Shift vector, Berry-phase polarisation and photocurrent of the Rice-Mele chain

1. Model and conventions

A chain along x has two sites per cell of length a. Site A of cell n sits at x = na, and site B at x = na + a/2. The site energies are +Δ on A and −Δ on B. The hopping is t + η on the bond inside a cell and t − η on the bond between cells, with t > |η| > 0 and Δ ≠ 0. Here η is the dimerisation and Δ the site offset. The position operator x is diagonal in the site basis, and the sites stay fixed when η changes.

The electrons have charge −e with e > 0, do not interact, and belong to one spin species. At zero temperature the lower band v is full and the upper band c is empty. A uniform field F(t) = F0 cos ωt with ω > 0 points along x and adds the energy eF(t)x. The time-averaged current of the chain is written

J = σ(ω) F0².

With J in ampere, σ has the unit A m²/V². Positive J flows towards +x.

Bloch states built with the phase exp(ikx) at the actual site position x give a 2 × 2 Hamiltonian. Its off-diagonal element is

H_AB = (t + η) exp(ika/2) + (t − η) exp(−ika/2) = 2t cos θ + 2iη sin θ,  θ = ka/2.

In terms of the Pauli matrices τx, τy, τz this is H = d·τ with

d = (2t cos θ, −2η sin θ, Δ).

The bands are ±E(k), where E is the length of d:

E² = Δ² + 4t² cos²θ + 4η² sin²θ = Δ² + 4η² + 4(t² − η²) cos²θ.

The transition energy is ħω_cv = 2E. Since t > |η|, it runs from Eg = 2√(Δ² + 4η²) at k = π/a to Em = 2√(Δ² + 4t²) at k = 0.

Let |c⟩ and |v⟩ be the normalised two-component eigenvectors, and let ∂ mean d/dk. Define A_nm = i⟨n|∂m⟩, abbreviate A_c = A_cc and A_v = A_vv, and call the interband element r_cv = A_cv, with r_vc = r_cv*. With the chosen phases, x acts as i∂ on the site amplitudes. In the band basis it therefore obeys, for any operator ρ diagonal in k,

[x, ρ]_nm = i∂ρ_nm + [A, ρ]_nm.

2. The steady current from the density matrix

The density matrix follows iħ dρ/dt = [H + eFx, ρ], with a small relaxation rate γ that is sent to zero at the end. In zeroth order ρ_vv = 1 and ρ_cc = 0. Both are independent of k, so the first-order diagonal elements vanish. The first-order interband element obeys

iħ dρ_cv/dt = ħ(ω_cv − iγ) ρ_cv + eF(t) r_cv.

Its steady solution is

ρ_cv = −(eF0 r_cv/2ħ) [exp(−iωt)/(ω_cv − ω − iγ) + exp(iωt)/(ω_cv + ω − iγ)].

Multiplying by F(t) and averaging over a period, marked by angle brackets, gives

⟨F ρ_cv⟩ = −(eF0²/4ħ) r_cv g,  g = 1/(ω_cv − ω − iγ) + 1/(ω_cv + ω − iγ).

The velocity operator is (i/ħ)[H, x]. Its diagonal elements are the band slopes divided by ħ, and its interband element is v_vc = −iω_cv r_vc.

The diagonal elements contribute no current in second order. The second-order populations are driven by |r_cv|² and g, which are even in k because H(−k) = H(k)*. The band slopes are odd in k, so the sum over k vanishes when the relaxation is even in k.

The interband part remains. In the steady state the average of dρ_cv/dt is zero, so for γ → 0 the second-order element satisfies

ω_cv ⟨ρ_cv⟩ = −(e/ħ) ⟨F [x, ρ]_cv⟩ = −(ie/ħ) D⟨F ρ_cv⟩,  D = ∂ − i(A_c − A_v),

where the right side contains the first-order ρ. The factor ω_cv in v_vc is thereby removed:

v_vc ⟨ρ_cv⟩ = −(e/ħ) r_vc D⟨F ρ_cv⟩.

The current is −e ∫dk/2π times twice the real part of this product, taken over one Brillouin zone. Inserting ⟨F ρ_cv⟩ gives

J = −(e³F0²/2ħ²) ∫dk/2π Re[r_vc D(r_cv g)].

Now write r_cv = |r| exp(iφ) and define the shift vector

R = A_c − A_v − ∂φ.

A change of phase |n⟩ → exp(iχ_n)|n⟩ replaces A_n by A_n − ∂χ_n and φ by φ + χ_v − χ_c. The changes cancel in R, so R does not depend on the phase choice. Direct differentiation gives

r_vc D r_cv = ½ ∂|r|² − i|r|²R.

Hence

Re[r_vc D(r_cv g)] = ½ (∂|r|²) Re g + |r|² ∂(Re g) + |r|²R Im g.

The first two terms are derivatives of even functions multiplied by even functions. They are odd in k and integrate to zero. For γ → 0 and ω > 0, Im g tends to πδ(ω_cv − ω), where δ is the Dirac function. The result is

J = −(πe³F0²/2ħ²) ∫dk/2π |r|²R δ(ω_cv − ω).   (1)

Fermi's golden rule for the same field gives each k the transition rate

Γ_k = (πe²F0²/2ħ²) |r|² δ(ω_cv − ω).

Equation (1) therefore reads J = −e ∫dk/2π Γ_k R. In the current balance, each transition counts as a displacement R of one electron.

3. A formula free of phases

Let n = d/E be the unit vector along d. The matrix Q = |c⟩⟨c| − |v⟩⟨v| equals n·τ. Differentiating Q|v⟩ = −|v⟩ and projecting on ⟨c| gives

⟨c|∂Q|v⟩ = −2⟨c|∂v⟩ = 2i r_cv.

The diagonal elements of ∂Q vanish, because Q² = 1 implies that Q and ∂Q anticommute. Differentiating the last equation once more, with this property, gives

⟨c|∂²Q|v⟩ = 2i D r_cv.

Multiply the second result by the complex conjugate of the first and use the projector |v⟩⟨v| = (1 − n·τ)/2:

4 r_vc D r_cv = ½ Tr[(1 − n·τ)(∂n·τ)(∂²n·τ)] = ∂n·∂²n − i n·(∂n × ∂²n).

Comparison with r_vc D r_cv = ½ ∂|r|² − i|r|²R yields the imaginary part

|r|²R = ¼ n·(∂n × ∂²n).

The product of ⟨c|∂Q|v⟩ with its own conjugate gives |r|² = ¼|∂n|² by the same trace.

Replacing n by d/E leaves the triple product equal to d·(∂d × ∂²d)/E³, because every term containing a derivative of E repeats a vector. For the chain,

∂d = −a(t sin θ, η cos θ, 0),  ∂²d = (a²/2)(−t cos θ, η sin θ, 0).

The z component of ∂d × ∂²d is −a³tη/2, since the squares of sine and cosine add to one. Therefore

|r|²R = −a³tηΔ/(8E³).   (2)

The identity |∂n|² = |d × ∂d|²/E⁴ supplies the strength of the transition:

|r|² = a²B/(4E⁴),  B = Δ²(η² cos²θ + t² sin²θ) + 4t²η².

Dividing the two results gives the shift vector itself:

R = −a tηΔ E/(2B).   (3)

B is positive, so r_cv vanishes nowhere in the zone, and R has one sign for all k. R is odd in η and odd in Δ. At the band edge k = π/a it takes the value −aηΔ/(tEg).

4. The zone integral of R and the polarisation

The polarisation of a filled band n is taken in the Berry-phase form

P_n = −e ∫dk/2π A_n.

In one dimension it has the unit of charge. The eigenvectors are chosen smooth in k, with |n(k + 2π/a)⟩ = τz|n(k)⟩. The matrix τz appears because the phase at site B changes sign over one reciprocal lattice vector. A phase factor exp(iχ) that winds m times around the zone changes P_n by me, so P_n is defined modulo e.

With this choice r_cv is periodic. Since it vanishes nowhere, its phase winds an integer number of times, w = ∫dk/2π ∂φ. Integrating the definition of R gives

−e ∫dk/2π R = P_c − P_v + e w.   (4)

Separate phase changes of the two bands may alter P_c, P_v and w, while the left side stays fixed.

To evaluate both sides, describe n by a polar angle α, with cos α = Δ/E, and an azimuth β, with tan β = −(η/t) tan θ. Suitable eigenvectors, listed as (A, B) amplitudes, are

|c⟩ = (cos(α/2), sin(α/2) exp(iβ)),  |v⟩ = (sin(α/2), −cos(α/2) exp(iβ)).

Across the zone β changes by π in magnitude, which supplies the sign required by τz. Differentiation gives

A_c = −½(1 − cos α) ∂β,  A_v = −½(1 + cos α) ∂β,  r_cv = ½(sin α ∂β + i ∂α).

The derivative ∂β = −(a/2) tη/(t² cos²θ + η² sin²θ) keeps one sign, and sin α is positive. The real part of r_cv therefore never changes sign, so w = 0 for these eigenvectors.

Let s = ∫dk/2π R. From equation (4) and the difference A_c − A_v,

s = ∫dk/2π cos α ∂β.

Take η > 0. As k crosses the zone upwards, β falls from π/2 to −π/2. With β as the integration variable,

s = −(1/2π) ∫ dβ Δ/√(Δ² + ρ²),  ρ² = 4t²η²/(η² cos²β + t² sin²β),   (5)

where β runs from −π/2 to π/2. The valence polarisation follows from A_v:

P_v = −e/4 + (e/2)s.

Now take Δ > 0 and let η fall to zero. For every β ≠ 0, ρ tends to zero, and the integrand in (5) tends to one while staying below one. By dominated convergence s tends to −1/2 and P_v tends to −e/2. Relative to this undimerised state, the electronic spontaneous polarisation is

P_s = (e/2)(1/2 + s).   (6)

For η > 0 and Δ > 0, s lies between −1/2 and 0, so P_s is positive.

For negative η the azimuth runs the other way, which gives P_v(−η) = −P_v(η). The limits −e/2 and +e/2 from the two sides of η = 0 are the same polarisation modulo e. The gap stays open along this path because Δ ≠ 0. Reversing η continuously therefore changes the electronic polarisation from P_s to −P_s.

Equation (6) links the zone integral of the shift vector to a switchable polarisation. Equation (1) instead weights R with |r|² and selects the k values in resonance with the light. The two integrals thus have different weights.

5. The photocurrent spectrum in closed form

Let ε = ħω be the photon energy, with Eg < ε < Em. Resonance requires E = ε/2, which two points ±k fulfil. The band formula gives

4(t² − η²) cos²θ = (ε² − Eg²)/4,  4(t² − η²) sin²θ = (Em² − ε²)/4.

Define q = √[(ε² − Eg²)(Em² − ε²)]. Differentiating E² and inserting these expressions yields

|∂E| = 2a(t² − η²)|sin θ cos θ|/E = aq/(8E).

Each resonance contributes ħ/(2|∂E|) to the integral of the Dirac function, so the density of transitions is

∫dk/2π δ(ω_cv − ω) = (1/2π) · 2 · ħ/(2|∂E|) = 2ħε/(πaq).

Equation (2) at resonance is |r|²R = −a³tηΔ/ε³. Inserting both factors in equation (1) gives

σ(ω) = e³a² tηΔ / {ħε² √[(ε² − Eg²)(Em² − ε²)]}.   (7)

Outside the interval from Eg to Em there is no resonance, and this contribution is zero. Because Eg and Em contain η² and Δ², σ is odd in η and odd in Δ. Reversing the dimerisation at fixed Δ reverses both P_s and the photocurrent. For η > 0 and Δ > 0 both are positive, so the current flows along P_s.

6. The absorption edge in d dimensions

At the lower edge, Em² − Eg² = 16(t² − η²) and ε² − Eg² tends to 2Eg(ε − Eg). Equation (7) then has the leading form

σ → e³a² tηΔ / {4ħEg² √[2Eg(t² − η²)(ε − Eg)]}.   (8)

The exponent −1/2 belongs to one dimension. Consider a d-dimensional crystal with one full and one empty band, time-reversal symmetry, and field and current along x. The steps that led to equation (1) hold with ∂ = ∂/∂k_x, and the integral becomes ∫d^dk/(2π)^d. Assume that |r|²R is continuous and nonzero at a single minimum of the transition energy, and that near this minimum

ħω_cv = ħω_g + ħ²p²/(2μ),

where p is the distance from the minimum in k space and μ is a reduced mass. A sphere in d dimensions has the surface Ω_d p^(d−1) with Ω_d = 2π^(d/2)/Γ(d/2), where Γ is the gamma function. The Dirac function contributes the factor μ/(ħp). The density of transitions is therefore

[Ω_d/(2π)^d] (μ/ħ) p^(d−2),  p = √[2μ(ω − ω_g)/ħ].

The leading edge behaviour is

σ ∝ (ω − ω_g)^((d−2)/2).

This is an inverse square root for d = 1, a step for d = 2 and a square-root onset for d = 3. For the chain, expansion of E about k = π/a gives μ = ħ²Eg/[4a²(t² − η²)]. With this mass and d = 1, the general expression reproduces equation (8).

7. Numerical illustration

Take a model chain with the assumed parameters a = 0.5 nm, t = 1.0 eV, η = 0.2 eV and Δ = 0.3 eV. The transition energies run from Eg = 1.00 eV to Em = 4.04 eV. The light has photon energy ε = 1.5 eV and field amplitude F0 = 10⁶ V/m.

At resonance E = ε/2 = 0.750 eV, and the band formula gives cos²θ = 0.0814. The expressions of section 3 then give

|r| = 0.219 nm,  R = −0.0463 nm.

Both resonant points share these values. Multiplying the golden-rule factor by the density of transitions gives the transition rate per unit length

(πe²F0²|r|²/2ħ²) · 2ħε/(πaq) = 5.21 × 10⁷ per nm and second.

Multiplication by −eR gives J = 3.86 × 10⁻¹³ A. The closed form (7) gives σ = 3.86 × 10⁻²⁵ A m²/V², and σF0² is the same current. R is negative, so the displacement counted per transition points towards −x, and the current of the negative charges flows towards +x.

The response σ rises steeply towards both ends of the interval from Eg to Em, while the edge form (8) approaches the closed form (7) only near Eg and lies well above it in the middle of the interval. Both are plotted on a logarithmic scale against the photon energy ε, with a = 0.5 nm, t = 1.0 eV, η = 0.2 eV and Δ = 0.3 eV held fixed.

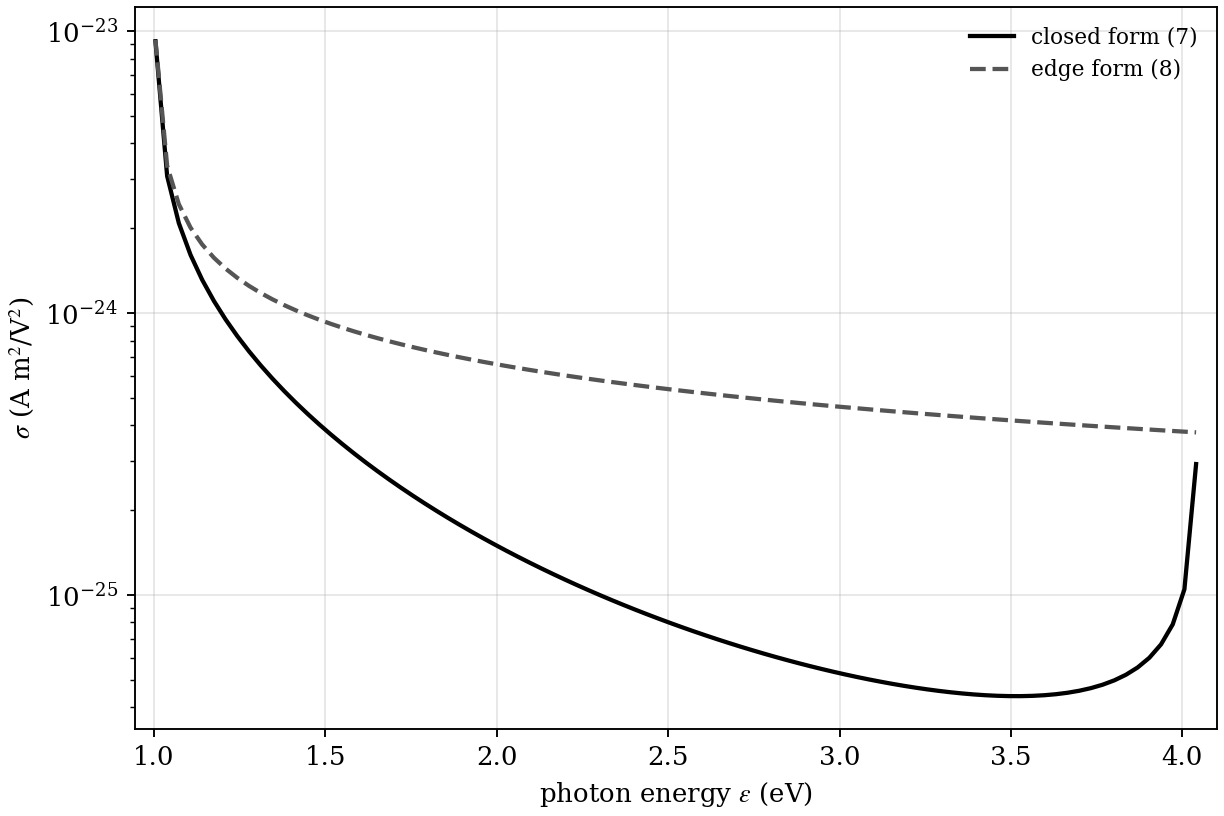

For the polarisation, equation (5) gives s = −0.216. From this follow P_v = −0.358 e and P_s = 0.142 e. Reversing η to −0.2 eV gives −P_s and a photocurrent of −3.86 × 10⁻¹³ A under the same light.